Abrasive-scale load: a particle holding an elastic pad off the wafer

Premises and conventions

I treat the pad as a smooth, linearly elastic half-space and the wafer as rigid, flat and frictionless. Strains and slopes are small. Far from the particle the contact pressure is p. Compression is positive, and E* = E/(1 − ν²) belongs to the pad, with E its Young's modulus and ν its Poisson ratio. The particle lifts the pad over a circle of radius c and presses on it with q(r) ≥ 0, total F. The rest of the circle is free of traction. Adhesion is absent until I add it near the end.

I subtract the state of uniform contact at pressure p. What remains is a circular opening loaded by q − p, with no normal displacement outside it. Sneddon's solution for this problem uses

g(s) = ∫₀ˢ [q(t) − p] t dt/√(s² − t²),
u(r) = (4/(πE*)) ∫ᵣᶜ g(s) ds/√(s² − r²),

where u is the gap. Just outside the edge the added tension is (2/π) g(c)/√(r² − c²) to leading order. A positive g(c) needs adhesion, and a negative one makes the surfaces overlap just inside the edge. Hence g(c) = 0.

The point-load limit

When the loaded patch is much smaller than c, the load term in g(c) becomes F/(2πc), while the uniform term is −pc. Therefore

F = 2πpc².

This is twice the nominal load πpc² on the gap area. The other half comes from the surrounding contact, where Sneddon's stress gives

P(r) = (2p/π)[arccos(c/r) + c√(r² − c²)/r²], r > c.

P starts at zero at the edge and tends to p. Integrating p − P over the area outside c gives πpc², which closes the force balance.

Dimensional analysis

To connect c with particle size I need a contact model. I let the particle press uniformly on a patch of radius a, with its top shaped to match the pad there; h is its loaded height at the centre. The inputs are p, E*, a and h. Linear elasticity ties displacement to E* through the product E*h, so one group remains:

Π = E*h/(pa), with F/(πpa²) and c/a functions of Π.

For s > a, g(s) = q[s − √(s² − a²)] − ps. Setting g(c) = 0 gives q = pc/[c − √(c² − a²)]. The displacement integral at r = 0 then gives h = (4qa/(πE*)) arccos(a/c). With cos θ = a/c and 0 < θ < π/2,

Π = (4/π) θ/(1 − sin θ),
F = πpa²/(1 − sin θ) = πpc²(1 + sin θ).

The right side of the first line rises with θ, so each Π fixes one θ. The load factor F/(πpc²) runs from 1 to 2 as Π runs from zero to infinity.

Large Π: low pressure, stiff pad, tall or narrow particle

Put θ = π/2 − y with y small. To leading order y = 2/√Π, and the next terms give

c = a[√Π/2 + 1/π + …],
F = (π/2)E*ah [1 + 4/(π√Π) + …].

The leading load does not contain p. Pressure sets the gap instead, through c ≈ ½√(E*ah/p). The first pressure-dependent part of F is 2√(E*hpa³). At fixed gap radius, the finite patch changes the point-load law to F = 2πpc²[1 − a²/(4c²) + …].

Each parameter can be read from Π with the others held fixed. Lowering p widens the gap while F tends to a constant. Raising E* or h increases F linearly and c as a square root. Shrinking a lowers F linearly and c as √a, as long as h/a stays small enough for the linear premise.

Small Π: high pressure, soft pad, low or wide particle

Here θ = πΠ/4 to leading order, so

c = a[1 + π²Π²/32 + …],
F = πpa²[1 + πΠ/4 + …] = πpa² + (π²/4)E*ah + ….

The gap edge closes onto the patch, and the load factor tends to 1 as 1 + πΠ/4. The leading load is now proportional to p and a², with E* and h entering through the correction.

Crossover

The leading loads πpa² and (π/2)E*ah meet at Π = 2. This puts the crossover at p = E*h/(2a), or equivalently h = 2pa/E*. At that point the full solution gives F/(πpa²) = 2.47 and a load factor of 1.59.

The full solution is compared with the two leading loads, all divided by πpa², so that Π is the only parameter left. The full load lies above both and exceeds the larger of them by the greatest factor at the crossover. It approaches πpa² towards small Π and (π/2)E*ah towards large Π, where the relative excess falls only as 1/√Π.

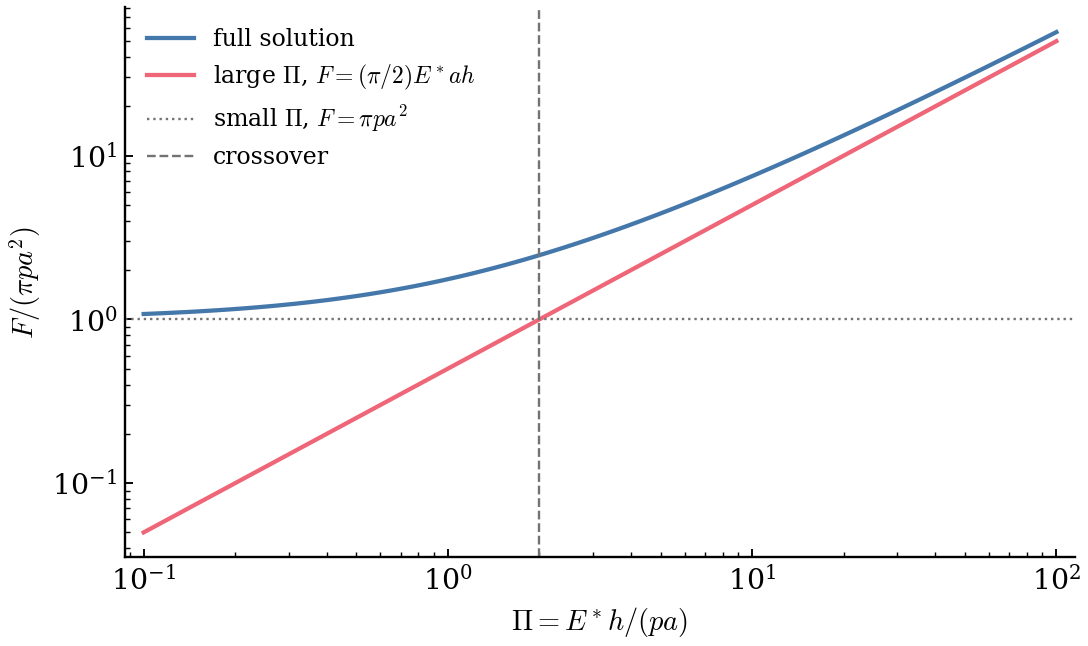

Numbers for the agglomerate

I take an agglomerate 1 µm across, so a = 0.500 µm, and idealise the flattened asperity face as the half-space. The assumed model values are a local pressure p = 1 MPa, a pad modulus E* = 100 MPa and a loaded height h = 100 nm. Here p is the pressure on the asperity face, not the load divided by the whole pad area. I add two flatter agglomerates, with assumed heights of 10 nm and 1 nm.

h = 100 nm: Π = 20, c = 1.31 µm, F = 1.04 × 10⁻⁵ N, load factor 1.92
h = 10 nm: Π = 2, c = 0.622 µm, F = 1.94 × 10⁻⁶ N, load factor 1.59
h = 1 nm: Π = 0.200, c = 0.505 µm, F = 9.08 × 10⁻⁷ N, load factor 1.14

For the tallest one, the two-term large-Π forms give c = 1.28 µm and F = 1.01 × 10⁻⁵ N. The point-load law with the c listed above gives 1.09 × 10⁻⁵ N. The pressure on the patch is 13.3 MPa. Doubling p multiplies F by 1.13, while c falls to 1.00 µm.

Asperity size

Far from a point-loaded gap, p − P ≈ (4p/(3π))(c/r)³. Integrated beyond a radius B ≫ c, this supplies a fraction 4c/(3πB) of F. A half-space model of a face of radius B therefore borrows that fraction from material the face lacks. For an assumed B = 10 µm and the tallest agglomerate, the point-load estimate is 0.056. The borrowed fraction falls as 1/B, so the half-space premise calls for B ≫ c.

Adhesion

Let w be the work of adhesion per area. At a small distance x from the edge, the tension outside is 2g(c)/(π√(2cx)) and the opening inside is (4g(c)/(πE*))√(2x/c). The work of closing a narrow strip, per area, is 2g(c)²/(πcE*). Equating this to w in the point-load limit gives

F = 2πpc²[1 + √(w/w₀)], w₀ = 2p²c/(πE*).

For w ≪ w₀ the correction grows as √w. At w = w₀ the adhesive and pressure terms are equal, and for w ≫ w₀ the load at given c tends to (πc)^(3/2) √(2E*w). With the tallest agglomerate's c, w₀ = 0.00837 J/m². In this limit w = w₀/100 adds one tenth to F at fixed c.

Result in scaling form

Without adhesion, and with a ≪ c ≪ B, the load is F = 2πpc². In the uniform-patch model the first inequality means Π ≫ 1, where the pad's elasticity sets F ≈ (π/2)E*ah and the pressure sets the gap radius.